# Two limits, two quantities

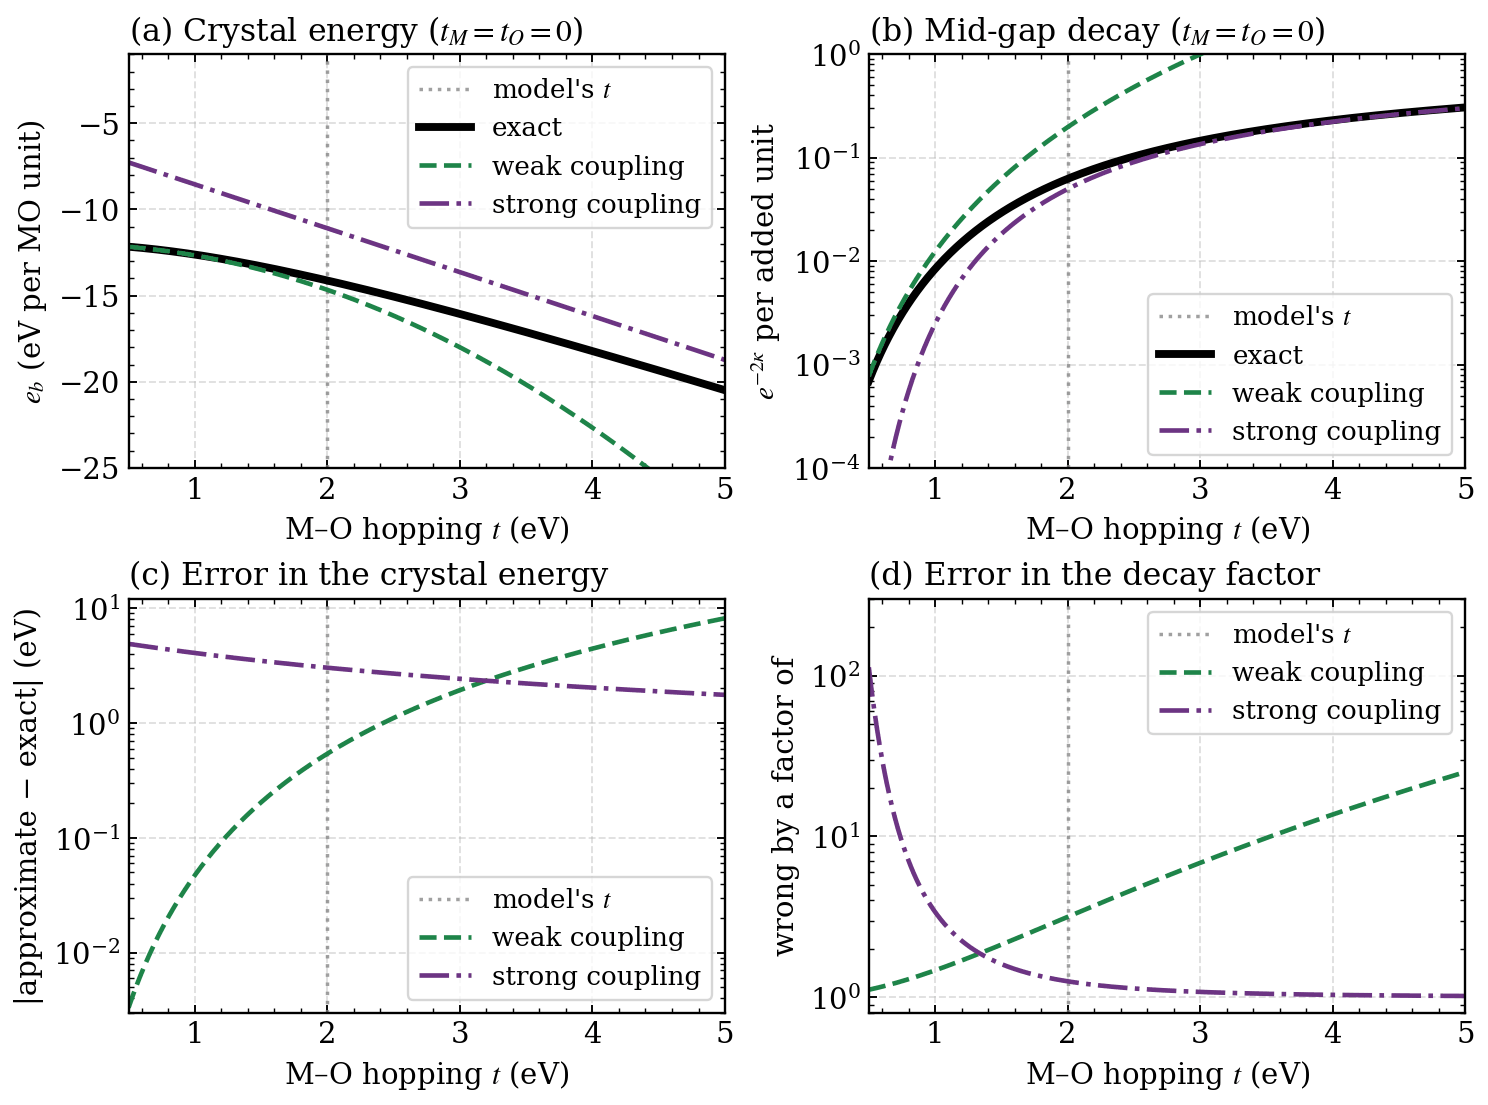

A model crystal stacks alternating layers of M and O atoms, with one orbital per atom and on-site energies $\Delta = 6$ eV apart. Only neighbouring layers are coupled, by the hopping $t$. The parameters are round numbers and represent no particular material.

Two quantities are wanted: the crystal energy $e_b$ per MO unit, and $e^{-2\kappa}$, the factor by which the thickness error of a film shrinks, approximately, for each MO unit added. Each has an exact tight-binding result, a weak-coupling formula and a strong-coupling formula.

## Exercise

1. You may use one approximate formula for each quantity. Divide the range of $t$ into regions according to the best pair.
2. At the model's $t$, how many whole units must be added to shrink the thickness error at least 1000-fold? Answer from each of the three curves in (b).
3. At what $t$ does one formula in (b) stop describing decay at all? Which formula gives the better energy there?

## Solution

**1.** The crossings in (c) and (d) set the boundaries, at $t\approx3.2$ eV for the energy and $t\approx1.3$ eV for the decay.

| Region | Energy | Decay |
|---|---|---|
| below 1.3 eV | weak | weak |
| 1.3 to 3.2 eV | weak | strong |
| above 3.2 eV | strong | strong |

The middle region exists because the two strong-coupling formulas treat the gap differently. The exact band energy contains $\sqrt{\Delta^2/4+4t^2\cos^2(k_z/2)}$, where $k_z$ is the wavevector along the stack. The strong-coupling energy drops $\Delta^2/4$, which is worst near $k_z=\pi$, where the hopping term vanishes and $\Delta$ is all that remains. The decay formula, $e^{-\Delta/t}$, keeps $\Delta$. The exact exponent is

$$-4\,\mathrm{arsinh}\frac{\Delta}{4t}\approx-\frac{\Delta}{t}+\frac23\left(\frac{\Delta}{4t}\right)^3,$$

so its first correction is only of third order in $\Delta/4t$. Follow the purple curves to the right edge: the one in (d) has almost settled at 1, while the one in (c) is still above 1 eV.

**2.** With a factor $q$ per unit, $n$ units suffice if $q^n\le10^{-3}$, so $n\ge \ln1000/\ln(1/q)$. On the dotted line in (b):

- exact, $q\approx0.06$: $n\ge2.5$, so 3 units
- strong, $q\approx0.05$: $n\ge2.3$, so 3 units
- weak, $q\approx0.2$: $n\ge4.3$, so 5 units

The strong-coupling formula gives the right film thickness at a $t$ where its energy is the poorer of the two.

**3.** Decay requires $e^{-2\kappa}<1$. The green curve reaches 1 at the top edge of (b), at $t\approx3$ eV; beyond that, it would have the error grow with thickness. Now look at the same $t$ in (c): green is still below purple. The weak-coupling formula gives the better energy at the very point where its description of decay fails.